How does the residual splitting respond when one decoupling setting changes?

Question

Model a ¹³C–¹H bond of methanol as an isolated pair, I (¹H) and S (¹³C), without relaxation and with an assumed J = 140 Hz. The carbon frequency is 100 MHz. The carbon lies at the edge of a 100 ppm window centred on the carrier, at offset Ω/2π = 5 kHz. We detect protons under MLEV-16, whose inversion element R is here a rectangular 180° pulse of length τ and assumed amplitude ω₁/2π = 20 kHz. What happens to the proton splitting if we

(a) double ω₁ and halve τ,
(b) raise the static field by 25%,
(c) move the carbon to the opposite edge,
(d) lower ω₁ by 2% at fixed τ,
(e) switch to MLEV-4?

Waugh's criterion

In the rotating frames, with ħ = 1 and the proton on resonance,

H = (Ω + 2πJ Iz)Sz ± ω₁Sx,

with + for R and − for its phase inverse R̄. Since Iz is conserved, the carbon evolves at offsets Ω ± πJ. Over a cycle of length tc, its propagators U± are rotations by β± about unit axes n±. For initially unpolarized carbon, the proton signal after N cycles is

½Tr[U₊ᴺ(U₋ᴺ)†] = ½(1 + n₊·n₋) cos[N(β₊ − β₋)/2] + ½(1 − n₊·n₋) cos[N(β₊ + β₋)/2].

For nearly parallel axes the first term dominates, giving a doublet with splitting

Δ = (β₊ − β₋)/(2πtc) ≈ λJ, where λ = (1/tc) dβ/dΩ,

to first order in J. Decoupling therefore requires β to be flat in Ω.

Building the supercycle

Write the propagator w − i(xσx + yσy + zσz), with Pauli matrices σ, as (w; x, y, z), so that w = cos(β/2). Define ε = Ωτ/π, 1 + δ = ω₁τ/π and q = √[(1 + δ)² + ε²]. Then R = (a; b, 0, d), with

a = cos(πq/2), b = (1 + δ) sin(πq/2)/q, d = ε sin(πq/2)/q.

Sequences are listed in time order. Phase inversion reverses x and y, so an element C = (w; x, y, z) gives

CC̄ = (1 − 2z²; −2yz, 2xz, 2wz), with signed angle β = 4 arcsin z.

For near-cyclic C (small x, y, z), the transverse error cancels to first order. Taking C = RR and dropping its overall sign gives MLEV-4, with z = −2ad:

RRR̄R̄ = (1 − 8a²d²; 0, 8a²bd, −4ad(1 − 2a²)).

Moving the last inversion to the front reverses the leading longitudinal error:

R̄RRR̄ = (1 − 8a²d²; 8abd², 0, 4ad(1 − 2d²)).

Joining these two cycles makes a new C, with

z = 8ad(a² − d²)(1 − 8a²d²) + 64a³b²d³,

and its CC̄ is MLEV-16. For small ε and δ of order ε², a ≈ −π(2δ + ε²)/4 and d ≈ ε. With tc = 4τ and 16τ respectively,

λ₄ ≈ δ + 3ε²/2, λ₁₆ ≈ 3δε² + 5ε⁴/2.

Reasoning

We start from ε = 0.250 and δ = 0.

(a) ε halves, so Δ falls about sixteenfold.
(b) ε is proportional to the field, so Δ rises roughly as its fourth power.
(c) β is odd in ε, so Δ is unchanged.
(d) Δ falls, multiplied by about 1 + 6δ/(5ε²) with δ negative. The offset pushes the pulse angle πq above π, and the weaker field brings it back towards π.
(e) The longitudinal cancellation is lost, so Δ rises by about 3/(5ε²).

Calculation

The calculated columns use the unexpanded β at Ω ± πJ. Ratios refer to the model's starting splitting, 1.06 Hz.

Change | Predicted ratio | Calculated ratio | Δ (Hz)
(a) | 0.0625 | 0.0761 | 0.0810
(b) | 2.44 | 2.03 | 2.16
(c) | 1 | 1 | 1.06
(d) | 0.616 | 0.733 | 0.780
(e) | 9.60 | 11.4 | 12.1

The weight ½(1 − n₊·n₋) reaches at most 6.3 × 10⁻⁶ in these settings, so the axes are nearly parallel as required. Each predicted direction holds, and each predicted ratio differs from the calculated one by less than a quarter of the latter.

The leading-order splittings are compared with those from the unexpanded β as the offset varies, for both cycles at J = 140 Hz, ω₁/2π = 20 kHz and δ = 0. The vertical lines mark the starting ε = 0.250 and the values of ε in (a) and (b); change (e) is the step from MLEV-16 up to MLEV-4 at the starting line. The leading terms increasingly overestimate Δ as ε grows, more so for MLEV-16, which is why the predicted ratio is too low in (a) and (e) and too high in (b).

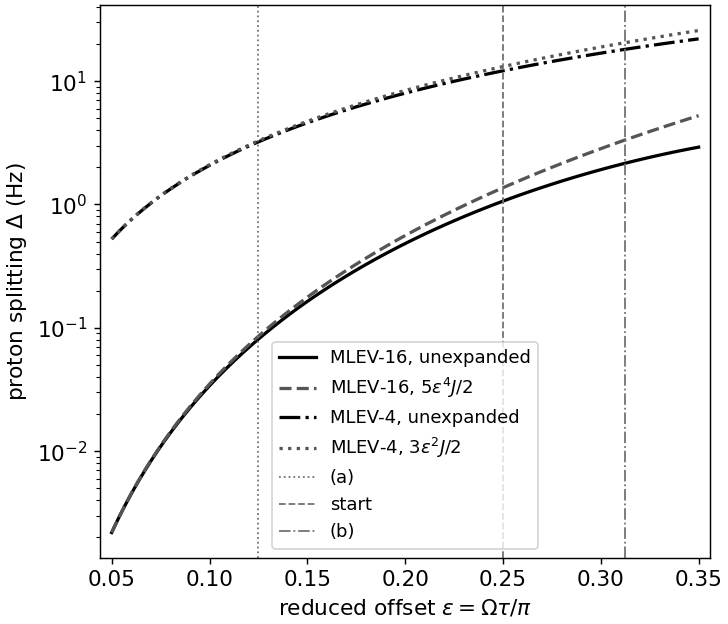

